# BB1: a composite rotation that cancels pulse-length errors to second order

The BB1 sequence replaces a rotation by the angle $\theta$ about the $x$ axis with four pulses. In time order, with the phase of each pulse as a subscript, they are

$$
180^\circ_{p}\;\;360^\circ_{3p}\;\;180^\circ_{p}\;\;\theta_{0},\qquad p=\arccos\left(-\frac{\theta}{4\pi}\right).
$$

If all four flip angles are wrong by the same fraction $\varepsilon$, the propagator differs from the intended one by terms of order $\varepsilon^3$, whatever the initial state, and its infidelity is of order $\varepsilon^6$.

## Premises and conventions

1. The system is a spin 1/2 that evolves unitarily, without relaxation.
2. In the rotating frame a pulse of phase $\phi$ has the Hamiltonian $H=\tfrac12\hbar\omega_1\sigma(\phi)$, where $\sigma(\phi)=\sigma_x\cos\phi+\sigma_y\sin\phi$ and $\omega_1>0$. There is no resonance offset, and the phases are free of error.
3. A pulse of nominal flip angle $\beta$ turns the spin by $\beta(1+\varepsilon)$. The fractional error $\varepsilon$ is the same for all pulses. The flip angle is the product of $\omega_1$ and the duration, so $\varepsilon$ can come from either factor.
4. The target angle lies in the range $0<\theta\le4\pi$.

Pulse sequences are listed with time running from left to right. In operator products the first pulse stands on the right. Angles are in radians unless marked with a degree sign, and a scalar added to an operator multiplies the identity.

The Pauli matrices are Hermitian and traceless, and they obey

$$
\sigma_x^2=\sigma_y^2=\sigma_z^2=1,\qquad \sigma_x\sigma_y=-\sigma_y\sigma_x=i\sigma_z\quad\text{and cyclic permutations}. \tag{1}
$$

It follows that $\sigma(\phi)^2=1$. Summing the even and odd powers of the exponential separately gives the propagator of a pulse,

$$
R(\beta,\phi)=e^{-i\beta\sigma(\phi)/2}=\cos\frac\beta2-i\sin\frac\beta2\,\sigma(\phi). \tag{2}
$$

Rotations about one axis commute and their angles add. Two special cases are $R(\pi,\phi)=-i\sigma(\phi)$ and $R(2\pi,\phi)=-1$.

Any transverse axis can be resolved along the axis of phase $p$ and the axis perpendicular to it:

$$
\sigma(q)=\cos(q-p)\,\sigma(p)+\sin(q-p)\,\sigma(p+\pi/2). \tag{3}
$$

By (1), $\sigma(p)$ and $\sigma(p+\pi/2)$ anticommute. Multiplying (3) by $\sigma(p)$ on both sides therefore reverses the sign of the second term, which reflects the axis:

$$
\sigma(p)\,\sigma(q)\,\sigma(p)=\sigma(2p-q). \tag{4}
$$

## Measuring the error

Let $U=R(\theta,0)$ be the target and $V$ the propagator that is actually applied. Define the error propagator $E=U^\dagger V$, so that $V=UE$. By (1), a product of operators of the form (2) can be written as

$$
E=a_0-i\,\mathbf a\cdot\boldsymbol\sigma,\qquad a_0^2+|\mathbf a|^2=1, \tag{5}
$$

with real $a_0$ and $\mathbf a$. The normalisation expresses unitarity.

We define the propagator fidelity in a space of dimension $d$ by the modulus of the trace, without squaring it:

$$
F=\frac1d\left|\operatorname{Tr}(U^\dagger V)\right|=|a_0|. \tag{6}
$$

The infidelity is $1-F$.

These quantities control the error for every initial state. For a normalised state $|\psi\rangle$, the vector $\mathbf r=\langle\psi|\boldsymbol\sigma|\psi\rangle$ is real. The squared overlap of the actual final state with the intended one is then

$$
\left|\langle\psi|U^\dagger V|\psi\rangle\right|^2=a_0^2+(\mathbf a\cdot\mathbf r)^2\ge F^2. \tag{7}
$$

For a density operator $\rho$, use the operator norm, which is unchanged by multiplication with a unitary operator. Since $a_0$ commutes with $\rho$ and $\|\mathbf a\cdot\boldsymbol\sigma\|=|\mathbf a|$,

$$
\|V\rho V^\dagger-U\rho U^\dagger\|=\|E\rho-\rho E\|\le2|\mathbf a|\,\|\rho\|. \tag{8}
$$

If $\mathbf a=O(\varepsilon^j)$, the error in the final density operator is thus $O(\varepsilon^j)$, whichever state we start from.

For a single uncorrected pulse, $E=R(\theta\varepsilon,0)$. Here $\mathbf a$ is of first order in $\varepsilon$, and

$$
1-F_{\text{single}}=1-\left|\cos\frac{\theta\varepsilon}{2}\right|=\frac{\theta^2\varepsilon^2}{8}+O(\varepsilon^4). \tag{9}
$$

## Step 1: Remove the nominal rotations

Put the block $180^\circ_p\,360^\circ_q\,180^\circ_p$ in front of the $\theta$ pulse, with both phases still free. With the abbreviation $u=\pi\varepsilon$, the propagator of the block is

$$
W=R(\pi+u,p)\,R(2\pi+2u,q)\,R(\pi+u,p).
$$

Split each pulse into its nominal rotation and its error, and insert the two special cases of (2):

$$
W=R(u,p)\,[-i\sigma(p)]\,[-R(2u,q)]\,[-i\sigma(p)]\,R(u,p).
$$

The scalar factors multiply to $(-i)(-1)(-i)=1$. By (4), the two factors $\sigma(p)$ reflect the axis of the middle rotation, so

$$
W=R(u,p)\,R(2u,\chi)\,R(u,p),\qquad \chi=2p-q. \tag{10}
$$

At $\varepsilon=0$ the block is the identity. The complete sequence is $V=R(\theta+\theta\varepsilon,0)\,W$, and multiplication by $U^\dagger$ removes the nominal part of the last pulse:

$$
E=R(\theta\varepsilon,0)\,W. \tag{11}
$$

Equations (10) and (11) describe the sequence in the toggling frame, the frame that follows the nominal rotations. Every angle in them is proportional to $\varepsilon$.

## Step 2: Cancel the first order

Expanding each factor of (11) with (2) gives

$$
E=1-\frac{i\varepsilon}{2}\left[\theta\sigma_x+2\pi\sigma(p)+2\pi\sigma(\chi)\right]+O(\varepsilon^2).
$$

The bracket vanishes when its $y$ and $x$ components both vanish:

$$
\sin p+\sin\chi=0,\qquad \theta+2\pi(\cos p+\cos\chi)=0.
$$

Modulo $2\pi$, the first condition has the solutions $\chi=p+\pi$ and $\chi=-p$. With $\chi=p+\pi$ the cosines cancel, and the second condition requires $\theta=0$, which premise 4 excludes. Hence $\chi=-p$, and with $\chi=2p-q$ we obtain

$$
q=3p,\qquad \cos p=-\frac{\theta}{4\pi}. \tag{12}
$$

Premise 4 ensures that a real $p$ exists. Both signs of $p$ satisfy (12), and we take the principal value of the arccosine.

## Step 3: The second order cancels by symmetry

Inverting a product reverses the order of its factors and the sign of each angle. The product (10) reads the same in both directions, so $W(\varepsilon)^{-1}=W(-\varepsilon)$.

Near $\varepsilon=0$, write $W=e^{-iG(\varepsilon)}$, where $G$ is Hermitian, analytic in $\varepsilon$ and zero at $\varepsilon=0$. The symmetry gives $G(-\varepsilon)=-G(\varepsilon)$, so $G$ contains no even powers. Its linear term follows from Step 2:

$$
G=\pi\varepsilon\left[\sigma(p)+\sigma(-p)\right]+O(\varepsilon^3)=-\frac{\theta\varepsilon}{2}\sigma_x+O(\varepsilon^3).
$$

Thus $W=R(-\theta\varepsilon,0)+O(\varepsilon^3)$. This rotation has the same axis as the error of the $\theta$ pulse and the opposite angle, so (11) becomes

$$
E=1+O(\varepsilon^3).
$$

By (8), the first- and second-order errors vanish for every initial state.

## Step 4: The propagator in closed form

To find the remaining error we multiply out (10). Abbreviate $c=\cos p$, $s=\sin p$, $n=\sigma(p)$ and $m=\sigma(p+\pi/2)$. Equation (3) gives $\sigma(-p)=n\cos2p-m\sin2p$, so the middle factor is

$$
R(2u,-p)=\cos u-i\sin u\,(n\cos2p-m\sin2p).
$$

The outer factor $A=R(u,p)$ commutes with $n$. Because $m$ anticommutes with $n$, we also have $mA=A^{-1}m$. The three products needed are therefore

$$
A^2=\cos u-in\sin u,\qquad AnA=n\cos u-i\sin u,\qquad AmA=m.
$$

Collecting them gives

$$
W=\cos^2u-\cos2p\,\sin^2u-i\sin u\left[(1+\cos2p)\,n\cos u-m\sin2p\right].
$$

Now insert $1+\cos2p=2c^2$, $\sin2p=2cs$, $n=c\sigma_x+s\sigma_y$ and $m=-s\sigma_x+c\sigma_y$. The result is $W=w_0-i(w_x\sigma_x+w_y\sigma_y)$, with

$$
\begin{aligned}
w_0&=1-2c^2\sin^2u,\\
w_x&=2c\sin u\,\left[1-c^2(1-\cos u)\right],\\
w_y&=-2c^2s\sin u\,(1-\cos u).
\end{aligned} \tag{13}
$$

By (12), $\theta\varepsilon/2=-2cu$. The error of the last pulse is then $R(\theta\varepsilon,0)=C+iS\sigma_x$, where $C=\cos2cu$ and $S=\sin2cu$. Multiplying this into $W$ with (1) gives the coefficients of (5):

$$
\begin{aligned}
a_0&=Cw_0+Sw_x, & a_x&=Cw_x-Sw_0,\\
a_y&=Cw_y, & a_z&=-Sw_y.
\end{aligned} \tag{14}
$$

These expressions hold for every $\varepsilon$. The coefficients $a_0$ and $a_z$ are even in $u$, while $a_x$ and $a_y$ are odd. The fidelity is consequently the same for $\varepsilon$ and $-\varepsilon$.

## Step 5: The leading error and the infidelity

The Taylor expansions of the ingredients of (14) are

$$
\begin{aligned}
w_0&=1-2c^2u^2+O(u^4), & C&=1-2c^2u^2+O(u^4),\\
w_x&=2cu-\left(\tfrac13c+c^3\right)u^3+O(u^5), & S&=2cu-\tfrac43c^3u^3+O(u^5),\\
w_y&=-c^2s\,u^3+O(u^5).
\end{aligned}
$$

In $a_x$ the linear terms cancel. The cubic coefficient is $-\tfrac13c-5c^3$ in $Cw_x$ and $-\tfrac{16}{3}c^3$ in $Sw_0$, and their difference is $-\tfrac13c(1-c^2)$. Hence

$$
a_x=-\tfrac13cs^2u^3+O(u^5),\qquad a_y=-c^2s\,u^3+O(u^5),\qquad a_z=2c^3s\,u^4+O(u^6). \tag{15}
$$

Define the effective error Hamiltonian over the duration $T$ of the sequence by $E=\exp(-iH_{\text{eff}}T/\hbar)$, on the branch that vanishes at $\varepsilon=0$. For small $\varepsilon$, comparison with (5) gives

$$
\frac{H_{\text{eff}}T}{\hbar}=\frac{\arcsin|\mathbf a|}{|\mathbf a|}\,\mathbf a\cdot\boldsymbol\sigma=-\frac{\pi^3\varepsilon^3}{3}\,cs\,(s\sigma_x+3c\sigma_y)+O(\varepsilon^4).
$$

The infidelity follows from the normalisation in (5), which gives $1-F=1-\sqrt{1-|\mathbf a|^2}=\tfrac12|\mathbf a|^2+O(|\mathbf a|^4)$. The component $a_z$ first contributes at order $u^8$. From the other two,

$$
1-F=\frac12c^2s^2\left(\frac{s^2}{9}+c^2\right)u^6+O(u^8)=\frac{c^2(1-c^2)(1+8c^2)}{18}\,u^6+O(u^8). \tag{16}
$$

The numerator equals $c^2+7c^4-8c^6$. Substituting $c^2=\theta^2/16\pi^2$ and $u=\pi\varepsilon$ gives the main result:

$$
\boxed{\,1-F=K(\theta)\,\varepsilon^6+O(\varepsilon^8),\qquad K(\theta)=\frac{32\pi^4\theta^2+14\pi^2\theta^4-\theta^6}{9216}\,} \tag{17}
$$

For an inversion and for a quarter turn the coefficients are

$$
K(\pi)=\frac{5\pi^6}{1024},\qquad K(\pi/2)=\frac{63\pi^6}{65536}.
$$

## Step 6: The leading term is an upper bound

A bound for finite $\varepsilon$ follows from the derivative of $a_0$. With primes denoting $d/du$, equation (14) gives

$$
a_0'=C\,(w_0'+2cw_x)+S\,(w_x'-2cw_0).
$$

From (13), the two brackets are

$$
w_0'+2cw_x=4c^2s^2\sin u\,(1-\cos u),\qquad w_x'-2cw_0=-2cs^2(1-\cos u).
$$

Set $k=-c=\theta/4\pi$, which is positive, and $y=2ku$. Then

$$
-a_0'=2ks^2(1-\cos u)\,B,\qquad B=(\sin y-y\cos y)+2k(u-\sin u)\cos y. \tag{18}
$$

For $u\ge0$, the first part of $B$ obeys $\sin y-y\cos y=\int_0^y t\sin t\,dt\le y^3/3$. In the second part, $0\le u-\sin u\le u^3/6$ and $\cos y\le1$. Together these give $B\le k(1+8k^2)u^3/3$. Since also $0\le1-\cos u\le u^2/2$,

$$
-a_0'\le\tfrac13k^2s^2(1+8k^2)\,u^5.
$$

Integration from $u=0$, where $a_0=1$, shows that $1-a_0$ is at most the leading term of (16). Because $F\ge a_0$ and $a_0$ is even in $u$,

$$
1-F\le K(\theta)\,\varepsilon^6\quad\text{for every real }\varepsilon. \tag{19}
$$

Under premises 1 to 4, an infidelity of at most $\eta$ is therefore guaranteed whenever $|\varepsilon|\le(\eta/K)^{1/6}$.

## Step 7: Transfer to a J-coupling gate

Consider two unlike spins 1/2 with dimensionless spin operators $\mathbf I$ and $\mathbf S$. The following premises replace premises 1 to 3:

- In the doubly rotating frame both spins are on resonance and evolve without relaxation under the secular coupling $H=2\pi\hbar J I_zS_z$, with $J$ in hertz.
- The coupling is constant and equals $J=J_0(1+\varepsilon)$, where $J_0>0$ is the nominal value used to set the delays.
- Pulses on spin $S$ are instantaneous and free of error, and they leave spin $I$ untouched.

Define three Hermitian, traceless operators, with spin $I$ as the first factor of each tensor product:

$$
\Sigma_x=4I_zS_z=\sigma_z\otimes\sigma_z,\qquad \Sigma_y=4I_zS_x=\sigma_z\otimes\sigma_x,\qquad \Sigma_z=2S_y=1\otimes\sigma_y.
$$

Each squares to the identity, and they anticommute in pairs. Direct multiplication gives $\Sigma_x\Sigma_y=1\otimes\sigma_z\sigma_x=i\Sigma_z$, and likewise for the cyclic permutations. They thus satisfy (1), from which the algebra above was built. Equations (2) to (19) carry over with $\boldsymbol\Sigma$ in place of $\boldsymbol\sigma$ and with $d=4$.

A delay of length $t$ has the propagator

$$
D(t)=e^{-i\pi Jt\,\Sigma_x/2}=R(\pi Jt,0).
$$

Choosing $t=\beta/\pi J_0$ produces the angle $\beta(1+\varepsilon)$. The error in $J$ therefore acts as a pulse-length error common to all delays.

The phases are supplied by $y$ pulses on spin $S$, with the propagator $Y(\phi)=e^{-i\phi S_y}=e^{-i\phi\Sigma_z/2}$. The product rule gives $Y(\phi)\Sigma_xY(-\phi)=\Sigma_x\cos\phi+\Sigma_y\sin\phi$, and hence

$$
R(\beta+\beta\varepsilon,\phi)=Y(\phi)\,D(\beta/\pi J_0)\,Y(-\phi). \tag{20}
$$

Take $\theta=\pi/2$, for which the target is $U=e^{-i\pi I_zS_z}$ and the uncorrected gate is a single delay $\tau=1/(2J_0)$. Evaluating the phases of the four Zeeman states, in the order $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$, gives

$$
e^{-i\pi/4}\,e^{i\pi(I_z+S_z)/2}\,U=\operatorname{diag}(1,1,1,-1).
$$

The target is thus the controlled-Z gate, up to $z$ rotations of the individual spins and a global phase.

Apply (20) to each element of BB1 and merge adjacent $Y$ pulses. With $\cos p=-1/8$, the corrected gate is

$$
V=D(\tau)\,Y(p)\,D(2\tau)\,Y(2p)\,D(4\tau)\,Y(-2p)\,D(2\tau)\,Y(-p). \tag{21}
$$

Its delays add up to $9\tau$.

## Numerical illustration: a model of ¹³C formate

We model the ¹H–¹³C pair of ¹³C-labelled formate as the isolated spin pair of Step 7, with ¹H as $I$ and ¹³C as $S$. The nominal coupling is an assumed round value, $J_0$ = 200 Hz, so the numbers below belong to this model.

The basic delay is $\tau$ = 2.50 ms, and the phase is $p$ = 97.18°. Read in time order, (21) consists of four stages, each a ¹³C pulse followed by a delay:

| Stage | Pulse angle | Pulse axis | Delay (ms) |
|---|---|---|---|
| 1 | 97.18° | $-y$ | 5.0 |
| 2 | 194.36° | $-y$ | 10.0 |
| 3 | 194.36° | $+y$ | 5.0 |
| 4 | 97.18° | $+y$ | 2.5 |

The next table compares the single delay, from (9), with the corrected gate, from (6) and (14). The last column is the bound (19), with $K(\pi/2)$ = 0.9242.

| $\varepsilon$ | $J$ (Hz) | $1-F$, single delay | $1-F$, BB1 | $K\varepsilon^6$ |
|---|---|---|---|---|
| 0.02 | 204 | 1.23 × 10⁻⁴ | 5.91 × 10⁻¹¹ | 5.91 × 10⁻¹¹ |
| 0.05 | 210 | 7.71 × 10⁻⁴ | 1.44 × 10⁻⁸ | 1.44 × 10⁻⁸ |
| 0.10 | 220 | 0.00308 | 9.14 × 10⁻⁷ | 9.24 × 10⁻⁷ |
| 0.20 | 240 | 0.0123 | 5.65 × 10⁻⁵ | 5.91 × 10⁻⁵ |

At $J$ = 220 Hz, BB1 lowers the infidelity by a factor of 3400. By (7), the squared overlap with the intended final state then falls short of unity by at most $1-F^2$ = 1.83 × 10⁻⁶ for any pure initial state of the pair, entangled states included.

Finally, require an infidelity of at most $\eta$ = 0.00001. By (9), the single delay meets this requirement around the nominal coupling for $|\varepsilon|\le(4/\pi)\arccos(1-\eta)$, that is, for $J$ within ±1.14 Hz of $J_0$. By (19), the BB1 gate meets it for $J$ within ±29.7 Hz of $J_0$. In this model, lengthening the gate from 2.50 ms to 22.5 ms gives a guaranteed range of couplings that is 26 times as wide.

The steeper slope of BB1, 6 against 2 for the single delay at small $\varepsilon$, stands out when $1-F$ is plotted against $\varepsilon$ on logarithmic axes for $\theta=\pi/2$. The exact BB1 curve stays below the bound $K\varepsilon^6$ of (19) and separates from it visibly only at large errors. The single delay reaches the level $\eta$ = 0.00001 at $\varepsilon$ = 0.0057, whereas the bound reaches it only at $\varepsilon$ = 0.15.

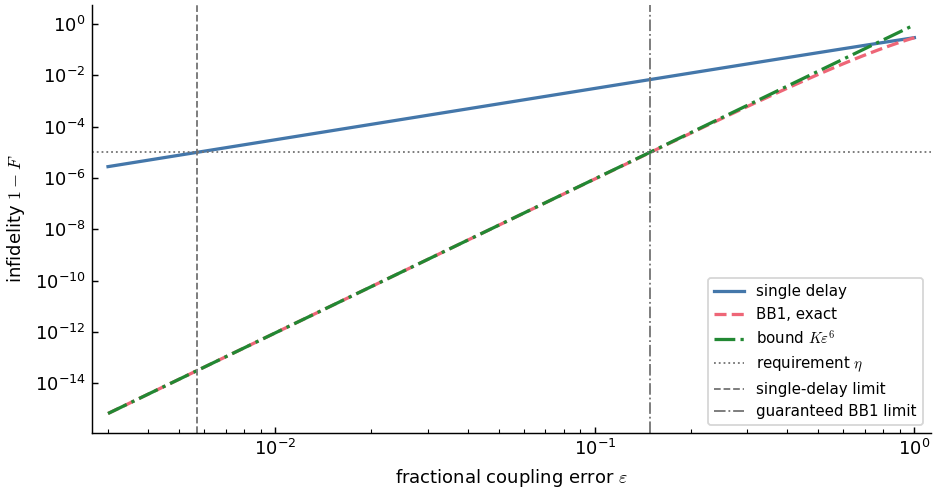

